# How do one damped mode and a phonon continuum dephase a local vibration?

**Question.** A CaF₂ gate insulator contains H⁻ on a fluorine site, and I treat its local vibration as an oscillator that exchanges no energy with the lattice. Its absorption line is then broadened by pure dephasing. One model couples the vibration to a single damped low-frequency mode and gives an activated width. Another couples it to a Debye continuum and gives a width proportional to $T^7$. How do both laws follow, what happens at high temperature, and what do the two models give if they share the same thermal line shift?

---

**Answer.** In both models the lattice modulates the local-mode frequency. The mean modulation shifts the line, and the zero-frequency part of its fluctuations broadens it. The models differ in the spectrum of those fluctuations.

Conventions: all frequencies and rates are angular, and a width is the full width at half maximum of the absorption line. Division by $2\pi c$ converts them to wavenumbers. The Bose occupation is

$$n(\omega)=\frac{1}{e^{\hbar\omega/k_BT}-1},\qquad \bar n=n(\omega_0).$$

## 1. From the quartic term to a frequency modulation

Let the local mode have coordinate $Q$, mass $M$, frequency $\Omega$ and number operator $N=a^\dagger a$. Let the low mode have coordinate $q$, mass $m$, frequency $\omega_0$ and number operator $b^\dagger b$. The coupling is $V=\Lambda Q^2q^2$, kept to first order in $\Lambda$.

Since $Q=\sqrt{\hbar/2M\Omega}\,(a+a^\dagger)$, the part of $Q^2$ that conserves $N$ is $(\hbar/2M\Omega)(2N+1)$. The same holds for $q^2$. The remaining terms oscillate at $2\Omega$, $2\omega_0$ or $2(\Omega\pm\omega_0)$ and are dropped in the secular approximation. Hence

$$V\to\frac{\Lambda\hbar^2}{4Mm\Omega\omega_0}(2N+1)(2b^\dagger b+1).$$

The terms containing one number operator alone are absorbed into $\Omega$ and $\omega_0$. The product term remains:

$$H=\hbar\Omega N+\hbar\omega_0b^\dagger b+\hbar\,\delta\omega\,N\,b^\dagger b,\qquad \delta\omega=\frac{\hbar\Lambda}{Mm\Omega\omega_0}.$$

If the low mode holds $n$ quanta, the transition $N=0\to1$ lies at $\Omega+n\,\delta\omega$. Exchange of quanta between the low mode and its bath makes this frequency jump.

## 2. Equation for the optical coherence

Assume that $k_BT\ll\hbar\Omega$, so that absorption starts from $N=0$. Assume also that the low mode is weakly coupled to a Markovian bath, with $\eta\ll\omega_0$ and with the same rates for $N=0$ and $N=1$. Here $\eta$ is the decay rate of the low mode's energy, not of its amplitude.

The coherence $\sigma=\langle1|\rho|0\rangle$ is still an operator on the low mode. In the frame rotating at $\Omega$ it obeys

$$\dot\sigma=-i\,\delta\omega\,b^\dagger b\,\sigma+\eta(\bar n+1)\left(b\sigma b^\dagger-\tfrac12\{b^\dagger b,\sigma\}\right)+\eta\bar n\left(b^\dagger\sigma b-\tfrac12\{bb^\dagger,\sigma\}\right).$$

The diagonal elements $p_n=\langle n|\sigma|n\rangle$ form a closed set:

$$\dot p_n=-i\,\delta\omega\,n\,p_n+\eta(\bar n+1)\left[(n+1)p_{n+1}-np_n\right]+\eta\bar n\left[np_{n-1}-(n+1)p_n\right].$$

After a weak short light pulse, $p_n(0)$ is proportional to the thermal distribution. Normalised to unit sum, it is geometric with ratio $\bar n/(\bar n+1)$. Try $p_n(t)=A(t)z(t)^n$ and write $\epsilon=\delta\omega/\eta$. Division by $p_n$ gives

$$\frac{\dot A}{A}+n\frac{\dot z}{z}=\eta\left[(\bar n+1)z-\bar n\right]+n\eta\left[(\bar n+1)z+\frac{\bar n}{z}-(2\bar n+1)-i\epsilon\right].$$

Both sides are linear in $n$, so matching the two coefficients solves the whole set. With $y=(\bar n+1)z-\bar n$, the equations become

$$\frac{\dot A}{A}=\eta y,\qquad \dot y=\eta\left[y^2-(1+i\epsilon)y-i\epsilon\bar n\right],\qquad y(0)=0.$$

The geometric sum $\sum_np_n=A/(1-z)$ is therefore

$$S(t)=\sum_np_n=\frac{1}{1-y(t)}\exp\left[\eta\int_0^ty(t')\,dt'\right].$$

## 3. Shift and width for one damped mode

The stationary value of $y$ that vanishes with $\epsilon$ is

$$y_*=\frac{1+i\epsilon-D}{2},\qquad D=\sqrt{(1+i\epsilon)^2+4i\epsilon\bar n}.$$

Put $y=y_*+u$. Then $\dot u=-\eta Du+\eta u^2$, with $u(0)=-y_*$. Now assume

$$|\delta\omega|(2\bar n+1)\ll\eta.$$

This is the motional-narrowing condition, and it includes the thermal occupation. Under it $D$ is close to 1 and $y_*$ is small, so $u$ decays at a rate close to $\eta$. The transient multiplies $S$ by a factor close to 1, after which $S\propto e^{\eta y_*t}$.

Expansion of the root to second order gives

$$\eta y_*=-i\,\delta\omega\,\bar n-\frac{\delta\omega^2}{\eta}\bar n(\bar n+1)+\dots$$

The absorption spectrum is proportional to the real part of the one-sided Fourier transform of $S(t)e^{-i\Omega t}$. A coherence that decays as $e^{-\gamma t}$ gives a Lorentzian proportional to $\gamma/[\gamma^2+(\omega-\omega_{\rm line})^2]$, whose full width is $2\gamma$. Thus

$$\boxed{\Delta_{\rm ex}=\delta\omega\,\bar n,\qquad \Gamma_{\rm ex}=\frac{2\,\delta\omega^2}{\eta}\,\bar n(\bar n+1).}$$

For $k_BT\ll\hbar\omega_0$, $\bar n(\bar n+1)\to e^{-\hbar\omega_0/k_BT}$. With $\delta\omega$ and $\eta$ independent of temperature, the width is activated with energy $\hbar\omega_0$. For $k_BT\gg\hbar\omega_0$, the occupation factor tends to $(k_BT/\hbar\omega_0)^2$, provided that the narrowing condition still holds.

## 4. Coupling to a Debye continuum

Replace the low mode by acoustic phonons. Let the local-mode frequency depend on the square of one scalar strain component $e$ at the defect:

$$H_{\rm int}=\hbar N\,B\,e^2,\qquad e=\sum_k\alpha_k(b_k+b_k^\dagger).$$

The phonons are harmonic. For long waves the displacement amplitude varies as $\omega_k^{-1/2}$, and the strain carries another factor $k\propto\omega_k$. Hence $|\alpha_k|^2\propto\omega_k$. Directional factors do not depend on $|k|$ and go into a constant. The Debye density of modes varies as $\omega^2$, so

$$\sum_k|\alpha_k|^2\,\delta(\omega-\omega_k)=A_e\,\omega^3,\qquad 0<\omega<\omega_D=\frac{k_B\Theta}{\hbar}.$$

The model uses this form up to the cutoff. The thermal strain correlation is

$$G(t)=\langle e(t)e(0)\rangle=A_e\int_0^{\omega_D}\omega^3\left\{[n(\omega)+1]e^{-i\omega t}+n(\omega)e^{i\omega t}\right\}d\omega.$$

**Shift.** To first order in $B$, the mean frequency change is $B\,G(0)$. Its zero-temperature part belongs to the reference frequency. The thermal part is

$$\Delta_{\rm D}=s\int_0^{\omega_D}\omega^3n(\omega)\,d\omega,\qquad s=2A_eB.$$

The constant $s$ has the dimension of time cubed and the sign of $B$.

**Width.** The phonons evolve with $Be^2$ when $N=1$ and without it when $N=0$. The coherence is therefore the thermal average of a time-ordered exponential of $-i\int Be^2dt$. To second order, its logarithm contains

$$-\int_0^t(t-t')K(t')\,dt',\qquad K(t)=B^2\left[\langle e^2(t)e^2(0)\rangle-\langle e^2\rangle^2\right].$$

At long times this grows as $-t\int_0^\infty K\,dt'$. The real part of that integral is the amplitude decay rate. The imaginary part is a shift of order $B^2$ and is dropped beside the first-order shift. Since $K(-t)=K(t)^*$, the full width is

$$\Gamma_{\rm D}=2\,{\rm Re}\int_0^\infty K\,dt=\int_{-\infty}^{\infty}K(t)\,dt.$$

Harmonic phonons in thermal equilibrium obey Wick's theorem. The two ways of pairing an $e(t)$ with an $e(0)$ give $K(t)=2B^2G(t)^2$.

In $G^2$, products of two emission terms or two absorption terms oscillate at $\omega+\omega'$ and integrate to zero. The two cross terms oscillate at $\pm(\omega-\omega')$, and each gives $2\pi\delta(\omega-\omega')$. They describe the scattering of a phonon into another of the same energy. Therefore

$$\Gamma_{\rm D}=2B^2A_e^2\cdot4\pi\int_0^{\omega_D}\omega^6n(n+1)\,d\omega=2\pi s^2\int_0^{\omega_D}\omega^6n(n+1)\,d\omega.$$

Four powers of $\omega$ come from the two mode densities, and two come from the squared strain amplitudes.

## 5. Where $T^4$, $T^7$ and $T^2$ come from

Set $\omega_T=k_BT/\hbar$, $x=\omega/\omega_T$ and $x_D=\Theta/T$. Since $n(n+1)=e^x/(e^x-1)^2$,

$$\boxed{\Delta_{\rm D}=s\,\omega_T^4I(x_D),\qquad \Gamma_{\rm D}=2\pi s^2\omega_T^7J(x_D),}$$

$$I(x_D)=\int_0^{x_D}\frac{x^3}{e^x-1}\,dx,\qquad J(x_D)=\int_0^{x_D}\frac{x^6e^x}{(e^x-1)^2}\,dx.$$

For $T\ll\Theta$ the upper limits may be extended to infinity. Then $I\to\pi^4/15$ and $J\to6!\,\zeta(6)=16\pi^6/21$. The shift varies as $T^4$ and the width as $T^7$.

For $T\gg\Theta$, $x$ is small throughout the range. The integrands tend to $x^2$ and $x^4$, so

$$\Delta_{\rm D}\to\frac{s\,\omega_D^3}{3}\,\omega_T,\qquad \Gamma_{\rm D}\to\frac{2\pi s^2\omega_D^5}{5}\,\omega_T^2.$$

The shift becomes linear in $T$ and the width quadratic.

Between these limits, the local exponent $p=d\ln\Gamma_{\rm D}/d\ln T$ follows by differentiating the upper limit of $J$:

$$p=7-\frac{x_D}{J(x_D)}\,\frac{x_D^6e^{x_D}}{(e^{x_D}-1)^2}.$$

It runs from 7 at low temperature to 2 at high temperature.

Because one constant $s$ fixes both observables, it can be eliminated:

$$\Gamma_{\rm D}=\frac{2\pi\Delta_{\rm D}^2}{\omega_T}\,\frac{J(x_D)}{I(x_D)^2}.$$

Within this scalar model, a thermal shift measured at one temperature determines the dephasing width at that temperature.

## 6. Numerical illustration: H⁻ in a CaF₂ gate insulator

Treat the layer as a bulk Debye solid with the compiled Debye temperature of CaF₂, $\Theta$ = 510 K (listed by Råsander, 2015). Assume that the thermal line shift at 300 K is 0.5 cm⁻¹ in both models. For the exchange model, assume a low mode at 200 cm⁻¹ with damping $\eta/2\pi c$ = 20 cm⁻¹.

**Continuum.** At 300 K, $x_D$ = 1.70, $I$ = 0.823 and $J$ = 2.40. The shift fixes the dimensionless coupling $s\omega_D^3$ = 0.0143, and the width is 0.0267 cm⁻¹.

**Exchange.** At the same temperature $\bar n$ = 0.621, so the shift requires $\delta\omega/2\pi c$ = 0.805 cm⁻¹. The narrowing ratio $\delta\omega(2\bar n+1)/\eta$ is 0.0902, which is below one tenth. The boxed formula gives a width of 0.0652 cm⁻¹, and the full root $y_*$ gives 0.0646 cm⁻¹.

With $s$, $\delta\omega$ and $\eta$ held fixed, the models predict:

| $T$ (K) | Continuum shift (cm⁻¹) | Continuum width (cm⁻¹) | Local exponent $p$ | Exchange width (cm⁻¹) |
|---|---|---|---|---|
| 15 | 2.47 × 10⁻⁵ | 6.37 × 10⁻⁹ | 7.00 | 3.02 × 10⁻¹⁰ |
| 50 | 0.00302 | 2.58 × 10⁻⁵ | 6.34 | 2.06 × 10⁻⁴ |
| 100 | 0.0374 | 9.83 × 10⁻⁴ | 4.13 | 0.00409 |
| 300 | 0.500 | 0.0267 | 2.33 | 0.0652 |

For these parameters the exchange width is the larger one at the three higher temperatures, and the continuum width is the larger one at 15 K. The order reverses because $e^{-\hbar\omega_0/k_BT}$ falls faster than $T^7$ as $T\to0$.

The plot below shows both widths against temperature, with $\Theta$ = 510 K, the low mode at 200 cm⁻¹, its damping at 20 cm⁻¹, and $s$ and $\delta\omega$ fixed by the common shift of 0.5 cm⁻¹ at 300 K. The curves cross between 15 K and 50 K; below the crossing the exchange width drops away much more steeply than the continuum width.

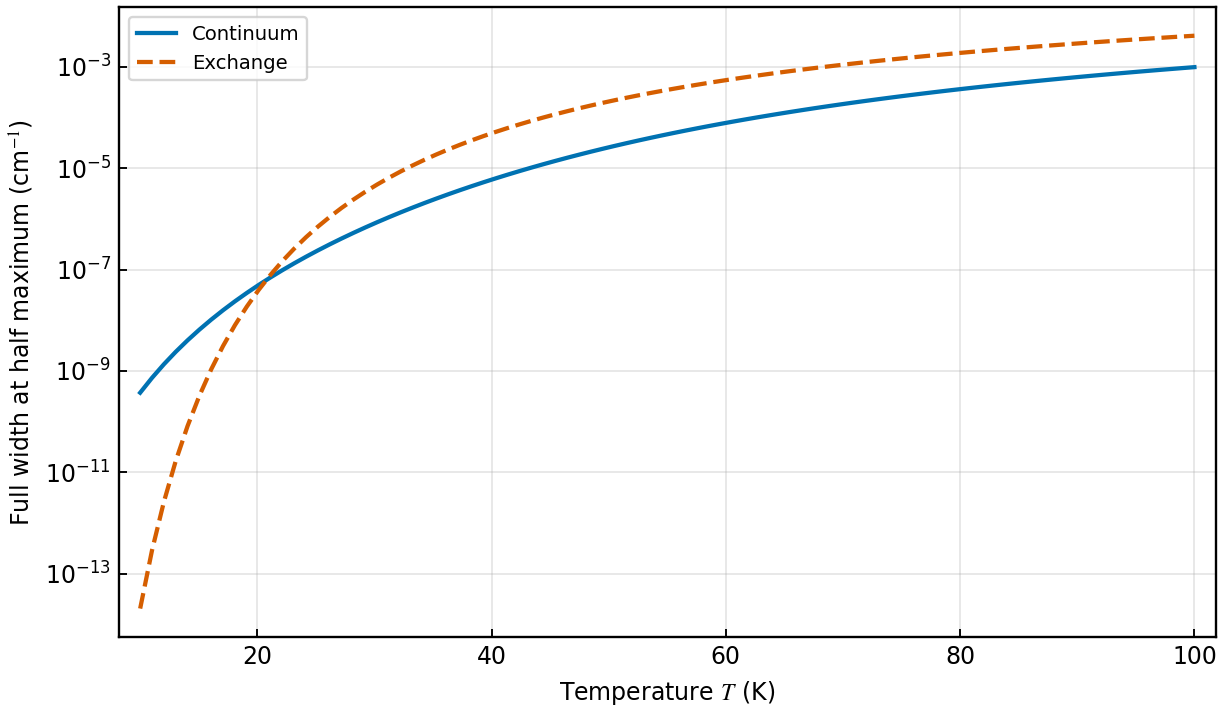

